\section{Loss of kinetic composition selectivity under mass-transfer control}

\subsection*{Two gases crossing one film}

Silane and germane are dilute in hydrogen above a flat, growing SiGe surface. Between the well-mixed gas and the surface lies a stagnant film of thickness $\delta$, with uniform temperature and pressure. The coordinate $z$ runs from the surface ($z=0$) to the mixed gas ($z=\delta$), and fluxes toward the surface count as positive. The premises are:

\begin{itemize}
\item The state is steady, there are no gas-phase reactions, and each hydride $i=\mathrm{Si},\mathrm{Ge}$ crosses the film by Fickian diffusion alone, with constant coefficient $D_i$.
\item The surface consumes each hydride at the first-order rate $k_iC_i(0)$, where $k_i$ does not depend on film composition.
\item Each consumed molecule leaves its Si or Ge atom in the solid.
\end{itemize}

The bulk concentrations are $C_i^{b}$, their ratio is $r=C_{\mathrm{Ge}}^{b}/C_{\mathrm{Si}}^{b}$, and $x$ is the atomic fraction of Ge in Si$_{1-x}$Ge$_x$. The third premise gives $x/(1-x)=J_{\mathrm{Ge}}/J_{\mathrm{Si}}$.

\subsection*{Closed solution}

Without sources in the film, $C_i''=0$, so $C_i(z)=A_i+B_iz$. The two boundary conditions are
\begin{equation}
D_iB_i=k_iA_i,\qquad A_i+B_i\delta=C_i^{b}.
\end{equation}
The first gives $A_i=D_iB_i/k_i$. Inserting this in the second gives the flux $J_i=D_iB_i$ and the relative surface concentration $\theta_i=A_i/C_i^{b}$:
\begin{equation}
J_i=\frac{C_i^{b}}{1/k_i+\delta/D_i},\qquad
\theta_i=\frac{1}{1+k_i\delta/D_i}.
\end{equation}
Define the selectivity $S$ as the Ge/Si ratio of the solid divided by that of the bulk gas. Then
\begin{equation}
S\equiv\frac{1}{r}\,\frac{x}{1-x}
=\frac{1/k_{\mathrm{Si}}+\delta/D_{\mathrm{Si}}}{1/k_{\mathrm{Ge}}+\delta/D_{\mathrm{Ge}}}.
\end{equation}
Its two limits are
\begin{equation}
S_k=\lim_{\delta\to0}S=\frac{k_{\mathrm{Ge}}}{k_{\mathrm{Si}}},\qquad
S_h=\lim_{\delta\to\infty}S=\frac{D_{\mathrm{Ge}}}{D_{\mathrm{Si}}}.
\end{equation}
Splitting the numerator of $S$ into its two terms gives
\begin{equation}
S=\theta_{\mathrm{Ge}}S_k+(1-\theta_{\mathrm{Ge}})S_h .
\end{equation}
The selectivity is thus a weighted mean of its limits, and the weight of the kinetic limit is the relative surface concentration of germane. Since $\theta_{\mathrm{Ge}}$ falls as $\delta$ grows, $S$ moves monotonically from $S_k$ to $S_h$. It is halfway between them at $\delta=D_{\mathrm{Ge}}/k_{\mathrm{Ge}}$.

\subsection*{Comparison with the general statement}

For any transport geometry described by $J_i=h_i[C_i^{b}-C_i(0)]$, with mass-transfer coefficient $h_i$, equating this flux to $k_iC_i(0)$ gives
\begin{equation}
\frac{x}{1-x}=r\,\frac{1/k_{\mathrm{Si}}+1/h_{\mathrm{Si}}}{1/k_{\mathrm{Ge}}+1/h_{\mathrm{Ge}}}.
\end{equation}
The stagnant film reproduces this relation with $h_i=D_i/\delta$. Its ratio $h_{\mathrm{Ge}}/h_{\mathrm{Si}}$ is independent of $\delta$, so changing $\delta$ changes the degree of transport control while both limits stay fixed.

The general relation can also be written as
\begin{equation}
\frac{x}{1-x}=r\,\frac{h_{\mathrm{Ge}}}{h_{\mathrm{Si}}}\,
\frac{1+h_{\mathrm{Si}}/k_{\mathrm{Si}}}{1+h_{\mathrm{Ge}}/k_{\mathrm{Ge}}}.
\end{equation}
The limit $r\,h_{\mathrm{Ge}}/h_{\mathrm{Si}}$ follows when $h_i\ll k_i$ for both gases. If germane alone is transport-controlled, with $h_{\mathrm{Ge}}\ll k_{\mathrm{Ge}}$ but $h_{\mathrm{Si}}\gg k_{\mathrm{Si}}$, the ratio is instead $r\,h_{\mathrm{Ge}}/k_{\mathrm{Si}}$, which still contains a surface constant.

\subsection*{Numbers at fixed temperature and pressure}

Take $T=700\,^\circ$C, $p=20$ Torr and $r=0.1$. The model assumes $k_{\mathrm{Si}}=20$ cm/s, $k_{\mathrm{Ge}}=100$ cm/s and a hard-sphere collision diameter $\sigma=0.35$ nm for both hydride--hydrogen pairs. For dilute hydrides in an ideal gas of hard spheres, the first Chapman--Enskog approximation is
\begin{equation}
D_i=\frac{3}{8n\sigma^2}\sqrt{\frac{k_BT}{2\pi\mu_i}},\qquad
n=\frac{p}{k_BT},\qquad
\mu_i=\frac{m_{\mathrm{H_2}}m_i}{m_{\mathrm{H_2}}+m_i}.
\end{equation}
With molecular masses of 2.016 amu for H$_2$, 32.12 amu for SiH$_4$ and 76.66 amu for GeH$_4$, this gives $D_{\mathrm{Si}}=127$ cm$^2$/s and $D_{\mathrm{Ge}}=125$ cm$^2$/s. The table follows from the closed solution, with the surface constants held fixed.

\begin{center}
\begin{tabular}{cccc}
\hline
$\delta$ (cm) & $\theta_{\mathrm{Ge}}$ & $S$ & $x$\\
\hline
$\to 0$ & 1 & 5 & 0.333\\
0.1 & 0.926 & 4.70 & 0.320\\
1 & 0.555 & 3.21 & 0.243\\
10 & 0.111 & 1.43 & 0.125\\
$\to\infty$ & 0 & 0.983 & 0.0895\\
\hline
\end{tabular}
\end{center}

At $\delta=1$ cm the transport coefficients are $h_{\mathrm{Si}}=127$ cm/s and $h_{\mathrm{Ge}}=125$ cm/s. The general relation then gives $x=0.243$. The surface concentrations give the same value: $\theta_{\mathrm{Si}}=0.864$ and $\theta_{\mathrm{Ge}}=0.555$ yield $S=k_{\mathrm{Ge}}\theta_{\mathrm{Ge}}/(k_{\mathrm{Si}}\theta_{\mathrm{Si}})=3.21$.

The crossover lengths $D_i/k_i$, at which $h_i=k_i$, are 1.25 cm for germane and 6.35 cm for silane. Germane therefore comes under transport control first as the film thickens. The transport limit requires $\delta$ to be large compared with the silane length as well. In that limit the fivefold kinetic preference for Ge is gone. With equal collision diameters, $S_h=\sqrt{\mu_{\mathrm{Si}}/\mu_{\mathrm{Ge}}}$, which lies below 1 because germane is the heavier hydride.

How thick must the film be before the kinetic preference for Ge is lost? The plot shows $S$ against $\delta$ at $T=700\,^\circ$C and $p=20$ Torr, with $k_{\mathrm{Si}}=20$ cm/s and $k_{\mathrm{Ge}}=100$ cm/s held fixed. The selectivity is halfway between its limits at $\delta=D_{\mathrm{Ge}}/k_{\mathrm{Ge}}=1.25$ cm, but at $\delta=10$ cm it is still 1.43, visibly above the transport limit, which it approaches only in much thicker films.

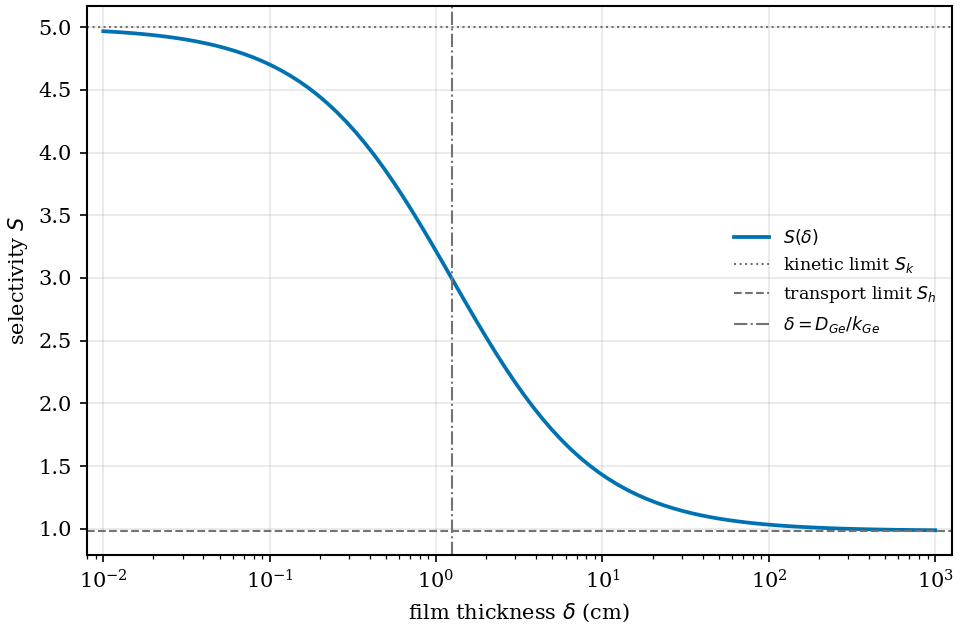

